# Appendix: Single-node recovery of the four-node interlocked latch

## Model and conventions

The dual interlocked storage cell (DICE) is a ring of four nodes with voltages $X_i$, where $i=0,1,2,3$ is counted modulo 4. Node $i$ is joined to the supply voltage $V$ by a p-channel transistor $\mathrm P_i$ with its gate on node $i-1$, and to ground by an n-channel transistor $\mathrm N_i$ with its gate on node $i+1$. The cell is in hold, so no write transistor conducts. We write $(s)_+=\max(s,0)$ and adopt six premises.

1. Each node has a constant capacitance $C$ to ground, and there is no capacitance between nodes. Ideal clamps keep $0\le X_i\le V$.

2. The channel current of a transistor is its gain times the square-law function
$$f(g,d)=\tfrac12\left[(g-V_t)_+^2-(g-V_t-d)_+^2\right].\tag{1}$$
Here $g$ is the gate drive (gate minus source voltage for an n channel, source minus gate voltage for a p channel), $d\ge0$ is the magnitude of the drain–source voltage, and $V_t$ is the magnitude of the threshold, common to both types. Thus $f=0$ for $g\le V_t$. Above threshold, $f=(g-V_t)d-d^2/2$ for $d\le g-V_t$, and $f$ saturates at $(g-V_t)^2/2$ for larger $d$. The function does not decrease when either argument increases.

3. The threshold obeys $V/3\le V_t<V/2$. In terms of the full overdrive $W=V-V_t$ this reads $W/2\le V_t<W$.

4. All eight gains lie between $\beta$ and $k\beta$. The number $k\ge1$ is called the gain spread.

5. All other static currents into a node are lumped into a leakage current of either sign and of magnitude at most $I_L$, with $I_L<\beta(W-V_t)^2/2$.

6. A strike injects a current of arbitrary size and shape into one node during $0\le t\le T$, and none afterwards.

## Problem 1. Stored states and error equations

*Find the states in which every node is tied to a rail by one transistor while its other transistor is off. Write the equations of motion for the deviations from such a state.*

**Solution.** A high node needs $\mathrm P_i$ on and $\mathrm N_i$ off, so both its neighbours must be low. A low node needs both neighbours high. The levels therefore alternate, and the two stored states are $(V,0,V,0)$ and $(0,V,0,V)$. A shift of the index by one turns one into the other, so it suffices to treat the first.

Define the error of each node as its distance from its correct rail:
$$e_0=V-X_0,\qquad e_1=X_1,\qquad e_2=V-X_2,\qquad e_3=X_3 .$$
Call the transistor that pulls a node toward its correct rail *restoring*, and the other one *contending*. Let $q(i)$ and $p(i)$ be the nodes that carry their gates. The wiring gives the following table.

| Node $i$ | Restoring transistor | Gate node $q(i)$ | Contending transistor | Gate node $p(i)$ |
|---|---|---|---|---|
| 0 | $\mathrm P_0$ | 3 | $\mathrm N_0$ | 1 |
| 1 | $\mathrm N_1$ | 2 | $\mathrm P_1$ | 0 |
| 2 | $\mathrm P_2$ | 1 | $\mathrm N_2$ | 3 |
| 3 | $\mathrm N_3$ | 0 | $\mathrm P_3$ | 2 |

At node 0, the transistor $\mathrm P_0$ has gate drive $V-X_3=V-e_3$ and drain–source voltage $e_0$. The transistor $\mathrm N_0$ has gate drive $X_1=e_1$ and drain–source voltage $V-e_0$. The other rows follow in the same way, and charge conservation gives
$$C\dot e_i=-\beta_i^{\rm r}\,f\big(V-e_{q(i)},\,e_i\big)+\beta_i^{\rm c}\,f\big(e_{p(i)},\,V-e_i\big)+J_i .\tag{2}$$
Here $\beta_i^{\rm r}$ and $\beta_i^{\rm c}$ are the restoring and contending gains, and $J_i$ is the sum of leakage and strike currents, counted positive when it increases the error. The clamps stop $e_i$ at $0$ and at $V$.

Equation (2) divides the ring into the pairs $\{0,1\}$ and $\{2,3\}$. The contending transistor of a node is controlled by its partner in the same pair, and its restoring transistor is controlled by a node of the other pair.

Each of the three relabellings that exchange the nodes two by two, such as $0\leftrightarrow1$ together with $2\leftrightarrow3$, preserves the maps $p$ and $q$ and the bounds on the gains. One of them takes any chosen node to node 0. We may therefore let node 0 be the struck node.

## Problem 2. The contention function and the resting cell

*(a) Find the maximum of $h(e)=f(e,V-e)$, the contending current per unit gain when both nodes of a pair have the error $e$. (b) Show that the cell returns to rest if no strike current flows and all four errors are at most $V_t$.*

**Solution.** (a) Put $y=V-e$, so that the overdrive is $e-V_t=W-y$. The transistor is saturated when $y\ge W-y$, that is, when $y\ge W/2$. Equation (1) gives
$$h=\begin{cases}0, & y\ge W,\\ \tfrac12(W-y)^2, & W/2\le y\le W,\\ Wy-\tfrac32y^2, & 0\le y\le W/2.\end{cases}\tag{3}$$
The last branch has its maximum at $y=W/3$, and $h$ does not increase for larger $y$. Hence
$$h_{\max}=\frac{W^2}{6}\quad\text{at}\quad e_*=V-\frac W3 .\tag{4}$$
This is one third of the saturation value $W^2/2$ of a fully driven transistor. The reason is that a common error which raises the gate drive of the contending transistor lowers its drain–source voltage by the same amount.

(b) Let $M\le V_t$ be the largest of the four errors. Here and below, the rate of change of a maximum means its derivative from the right, which equals the rate of one of the errors that attain the maximum. All contending transistors are off. The restoring transistor of a node with error $M$ has a gate drive of at least $V-M$, so
$$C\dot M\le-\beta f(V-M,M)+I_L .$$
The function $f(V-M,M)$ is (3) with $y=M$. It rises from zero to $W^2/6$ at $M=W/3$ and then falls to $(W-V_t)^2/2$ at $M=V_t$. By premise 5 the right side of the inequality is therefore negative for $\delta_0<M\le V_t$, where $\delta_0$ is the smaller root of $\beta(W\delta_0-3\delta_0^2/2)=I_L$:
$$\delta_0=\frac W3\left(1-\sqrt{1-\frac{6I_L}{\beta W^2}}\right).\tag{5}$$
Thus $M$ cannot rise above $V_t$, and it falls toward $\delta_0$ or below.

Accordingly, we call the cell *recovered* once the strike has ended and all errors are at most $V_t$. We take it to be *at rest* before the strike, with all errors at most $\delta_0$.

## Problem 3. Confinement of the disturbance

*Call a neighbour disturbed when its contending transistor conducts. Show that a strike disturbs at most one neighbour, and bound the errors of the two remaining nodes.*

**Solution.** Node 0 carries the gates of $\mathrm P_1$ and $\mathrm N_3$. When $e_0$ exceeds $V_t$, the contending transistor $\mathrm P_1$ turns on and node 1 is disturbed. When $e_0$ reaches $W$, the restoring transistor $\mathrm N_3$ turns off. Node 3 then floats, but no channel current drives it away from its rail.

Node 1 carries the gates of $\mathrm N_0$ and $\mathrm P_2$. A growing $e_1$ turns on $\mathrm N_0$, which reinforces the error of node 0. It also weakens $\mathrm P_2$, and for $e_1\ge W$ node 2 floats as well.

The contending transistors $\mathrm N_2$ and $\mathrm P_3$ have their gates on nodes 3 and 2. They are off as long as $e_2$ and $e_3$ are at most $V_t$, whatever $e_0$ and $e_1$ do. The restoring term in (2) is never positive, so during this time $C\dot e_2\le I_L$ and $C\dot e_3\le I_L$. Integration from the resting state gives
$$e_2(t),\ e_3(t)\le\delta(t)=\delta_0+\frac{I_Lt}{C}.\tag{6}$$
This bound itself keeps both errors at or below $V_t$ until $\delta(t)=V_t$, so it is valid up to that time.

Within this interval nodes 2 and 3 hold the old bit, and the strike disturbs at most node 1. The size of the strike current does not enter (6). In the original labels, the table of Problem 1 shows that the disturbed neighbour is $i+1$ if the struck node $i$ stores a high level, and $i-1$ if it stores a low level.

## Problem 4. Restoring against contending transistors

*After the strike, let $m=\max(e_0,e_1)$, and let the holding nodes have errors of at most $\delta\le V_t$. Find a lower bound on the net current that reduces $m$, valid for $V_t\le m\le V$.*

**Solution.** Consider a node of the struck pair whose error is $m$. Its restoring transistor has a gain of at least $\beta$ and a gate drive of at least $V-\delta$. Its contending transistor has a gain of at most $k\beta$ and a gate drive of at most $m$. Since $f$ is monotonic, (2) gives
$$C\dot m\le-\beta\left[f(V-\delta,m)-k\,h(m)\right]+I_L .\tag{7}$$
Put $U=W-\delta$, which is positive by premise 3. By (1), the bracket equals
$$\tfrac12U^2-\left[\tfrac12(U-m)_+^2+k\,h(m)\right].$$

We need the maximum of the subtracted term. For $m\ge U$ it is $k\,h(m)$, which is at most $kW^2/6$ by (4). This value is attained, because $e_*=V_t+2W/3>W\ge U$.

For $V_t\le m<U$ we use $k\ge1$, $U\le W$ and $h(m)\le(m-V_t)^2/2$:
$$\tfrac12(U-m)^2+k\,h(m)\le\frac k2\left[(W-m)^2+(m-V_t)^2\right]\le\frac k2(W-V_t)^2\le\frac{kW^2}{8}.$$
The middle step holds because $W-m$ and $m-V_t$ are non-negative and add up to $W-V_t$. The last step uses $V_t\ge W/2$. The maximum over the whole interval is therefore $kW^2/6$, and
$$C\dot m\le-I_{\rm net}(\delta),\qquad I_{\rm net}(\delta)=\beta\left[\frac{(W-\delta)^2}{2}-\frac{kW^2}{6}\right]-I_L .\tag{8}$$

The net current is positive while $\delta$ is below the critical drift
$$\delta_c=W-U_c,\qquad U_c=\sqrt{\frac{kW^2}{3}+\frac{2I_L}{\beta}} .\tag{9}$$
Because $k\ge1$, we have $\delta_c\le W(1-1/\sqrt3)<W/2\le V_t$. The confinement bound (6) is thus valid throughout the time in which $I_{\rm net}$ is positive.

Without leakage, $\delta=0$ and the restoring transistors $\mathrm P_0$ and $\mathrm N_1$ are fully driven. Then $I_{\rm net}=\beta W^2(3-k)/6$. The error $m$ has to fall by at most $V-V_t=W$, so for $k<3$ the cell recovers from a strike of any duration, at most
$$\frac{CW}{I_{\rm net}}=\frac{6C}{\beta W(3-k)}$$
after the strike ends.

## Problem 5. The meaning of the factor 3

*Take $I_L=0$, so that $e_2=e_3=0$. (a) Show that for $k>3$ some assignment of the gains prevents recovery. (b) Show that the cell recovers for any ratio of n-channel to p-channel gain if its four stages are identical.*

**Solution.** (a) Give $\mathrm P_0$ and $\mathrm N_1$ the gain $\beta$, and give $\mathrm N_0$ and $\mathrm P_1$ the gain $k\beta$. Let the strike hold $e_0=V$. While $e_1\le e_*$, the drain–source voltage of $\mathrm P_1$ is at least $W/3$. With $f(V,W/3)=5W^2/18$ this gives
$$C\dot e_1\ge\beta W^2\left(\frac{5k}{18}-\frac12\right)>\frac{\beta W^2}{3}.$$
If node 0 is held there for longer than $3Ce_*/(\beta W^2)$, both errors exceed $e_*$ when the strike ends.

Now suppose that one error comes down to $e_*$ while the other is at least $e_*$. Its rate obeys
$$C\dot e\ge\beta\left(\frac{kW^2}{6}-\frac{W^2}{2}\right)>0 .$$
The pair cannot leave the region $e_0,e_1\ge e_*$, and the cell does not recover, although nodes 2 and 3 keep the old bit. The number 3 therefore cannot be raised in a condition that is to cover every assignment of gains allowed by premise 4.

(b) Let all p-channel gains be $\beta_p$ and all n-channel gains be $\beta_n$. After the strike, the sum of the equations (2) for nodes 0 and 1 is
$$C(\dot e_0+\dot e_1)=-\beta_p\left[f(V,e_0)-f(e_0,V-e_1)\right]-\beta_n\left[f(V,e_1)-f(e_1,V-e_0)\right].$$
For $0<e\le W$ we have $f(V,e)\ge e^2/2$, and for $W<e<V$ we have $f(V,e)=W^2/2$. In both ranges $f(V,e)$ exceeds $(e-V_t)_+^2/2$, which is the largest value of $f$ at gate drive $e$.

The first bracket is therefore positive, except that it vanishes for $e_0=0$ and for $e_0=V$ with $e_1\le V_t$. The second behaves likewise with the indices exchanged. They vanish together at the three points $(e_0,e_1)=(0,0)$, $(V,0)$ and $(0,V)$.

The state leaves the last two points at once, because there a restoring transistor acts on the wrong node without opposition. The sum $e_0+e_1$ is thus a Lyapunov function on the closed, bounded, invariant square $0\le e_0,e_1\le V$, and LaSalle's invariance principle gives $e_0,e_1\to0$. Hence $k<3$ is a sufficient condition for recovery without leakage, but not a necessary one.

## Problem 6. The race against leakage

*For $I_L>0$, find a strike duration up to which recovery is guaranteed, and bound the recovery time.*

**Solution.** Let $x(t)=\delta_c-\delta(t)$ be the drift margin that remains at time $t$. By (6) it falls at the constant rate $I_L/C$, and at the end of the strike it is
$$x_T=\delta_c-\delta_0-\frac{I_LT}{C}.$$
Suppose that $x_T>0$. Since $W-\delta=U_c+x$, equations (8) and (9) give
$$I_{\rm net}=\beta\left(U_cx+\tfrac12x^2\right).$$

Whatever the strike did, the clamps ensure $m(T)\le V$. We integrate (8) with $dt=-C\,dx/I_L$. As long as $m\ge V_t$ and $x\ge0$,
$$m(t)\le V-\frac{\beta}{I_L}\left[G(x_T)-G(x)\right],\qquad G(x)=\frac{U_cx^2}{2}+\frac{x^3}{6}.\tag{10}$$
The right side reaches $V_t=V-W$ no later than the margin runs out if
$$\beta\,G(x_T)\ge I_LW .\tag{11}$$
When $m$ reaches $V_t$, the holding nodes have errors of at most $\delta_c<V_t$, so the cell has recovered in the sense of Problem 2. This happens no later than $T+t_r$, where $t_r$ is the root, between $0$ and $Cx_T/I_L$, of
$$G(x_T)-G\!\left(x_T-\frac{I_Lt_r}{C}\right)=\frac{I_LW}{\beta}.\tag{12}$$

For positive $x$ we have $G(x)\ge U_cx^2/2$. Condition (11) is therefore met if $x_T$ is at least the reserve
$$x_r=\sqrt{\frac{2I_LW}{\beta U_c}} .\tag{13}$$
Solving $x_T\ge x_r$ for $T$ gives the result.

**Result.** Under premises 1 to 6, let a cell at rest be struck on any one node for a time
$$T\le T_{\max}=\frac{C}{I_L}\left(\delta_c-\delta_0-x_r\right),\tag{14}$$
with $\delta_0$, $\delta_c$ and $x_r$ given by (5), (9) and (13). Then at most one neighbour is disturbed, the other two nodes hold the old bit, and the cell recovers, whatever charge the strike injects.

The criterion contains two requirements. The restoring transistors must overcome the contending ones, since a positive $T_{\max}$ needs $\delta_c>0$ and hence $k<3$. They must also finish before leakage has used up the charge $C(\delta_c-\delta_0)$ that each holding node can spare. Of this charge, $I_LT$ is allotted to the strike and $Cx_r$ to the recovery.

## Problem 7. An interlocked flip-flop under long collection pulses

*The master and slave latches of a model flip-flop are DICE rings. One node of the ring that is in hold collects a rectangular pulse of duration $T$ = 1 ns, directed toward the wrong rail. The ring stays in hold until it has recovered. The assumed model parameters are $V$ = 1.0 V, $V_t$ = 0.35 V, $C$ = 1 fF including the output load, $\beta$ = 200 µA/V², $k$ = 1.5, $I_L$ = 20 nA, and a pulse amplitude $I_s$ = 100 µA.*

*(a) Show that the struck node is driven to the wrong rail. (b) Decide whether the bit survives, and bound the recovery time. (c) Find the leakage and the gain spread at which the guarantee (14) ends.*

**Solution.** (a) The overdrive is $W$ = 0.65 V, and premises 3 and 5 are satisfied. The restoring current cannot exceed $k\beta W^2/2$ = 63.4 µA, which is less than $I_s$. By (2), the struck node reaches the wrong rail within
$$t_f=\frac{CV}{I_s-k\beta W^2/2-I_L},$$
which is 27.3 ps, and it stays there for the rest of the pulse. The pulse delivers $I_sT$ = 100 fC, or 100 times the charge $CV$ of a full swing. Since $t_f$ is less than a tenth of $T$, node 3 floats for more than nine tenths of the pulse.

(b) Equations (5), (9) and (13) give a resting error $\delta_0$ = 0.154 mV, a critical drift $\delta_c$ = 190 mV and a reserve $x_r$ = 16.8 mV. From (14), $T_{\max}$ = 8.66 ns. This exceeds the pulse duration, so the bit survives. The same conclusion holds for any other amplitude and shape of a pulse of this duration.

At the end of the pulse the holding nodes have errors of at most $\delta(T)$ = 20.2 mV, and (8) gives $I_{\rm net}$ = 18.5 µA. The root of (12) is $t_r$ = 35.2 ps. The ring has therefore recovered at most 1.035 ns after the onset of the pulse, and a hold phase that lasts this long after the onset is sufficient.

Up to that time nodes 2 and 3 remain within 20.9 mV of their rails. An output taken from the struck node, in contrast, shows the wrong level at least from $t_f$ to $T$, although the stored bit is kept.

(c) The table evaluates (14) for the leakage above and for two larger assumed values, with the other parameters unchanged.

| $I_L$ (nA) | $\delta_c$ (mV) | $x_r$ (mV) | $T_{\max}$ (ns) | Recovery guaranteed by (14) |
|---|---|---|---|---|
| 20 | 190 | 16.8 | 8.66 | yes |
| 100 | 189 | 37.6 | 1.51 | yes |
| 200 | 188 | 53.1 | 0.668 | no |

Because (14) is a sufficient condition, the last row does not imply an upset. At the original leakage, the equation $T_{\max}=T$ is met at a gain spread $k$ = 2.69, below the value 3 of the leak-free cell. At the original gain spread it is met at $I_L$ = 143 nA.

As $I_L$ grows, $\delta_c$ falls while $\delta_0$ and $x_r$ rise, so $T_{\max}$ decreases wherever it is positive. With $k$ = 1.5, the model flip-flop therefore recovers from every single-node pulse of 1 ns in its holding ring, whatever the collected charge, provided that the leakage per node does not exceed 143 nA.

The leakage $I_L$ is varied in the figure, which shows $T_{\max}$ from (14) for four gain spreads at $V$ = 1.0 V, $V_t$ = 0.35 V, $C$ = 1 fF and $\beta$ = 200 µA/V²; recovery is guaranteed on and below each curve. At small leakage $T_{\max}$ falls roughly as $1/I_L$, and it drops faster once the reserve $x_r$ takes up much of the critical drift $\delta_c$, which happens sooner for larger $k$. The curve for $k$ = 1.5 crosses the pulse duration $T$ = 1 ns at $I_L$ = 143 nA.

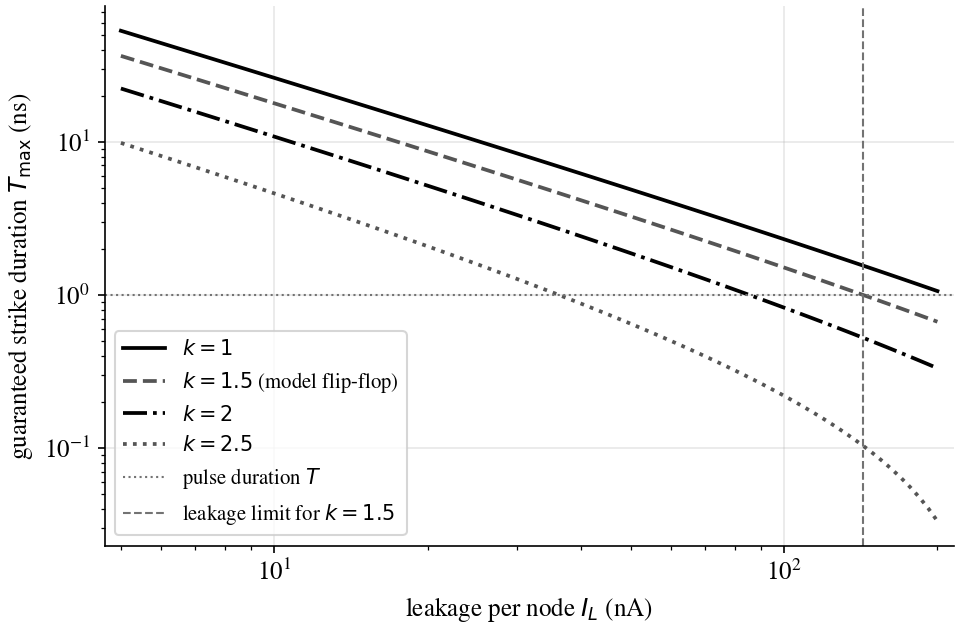

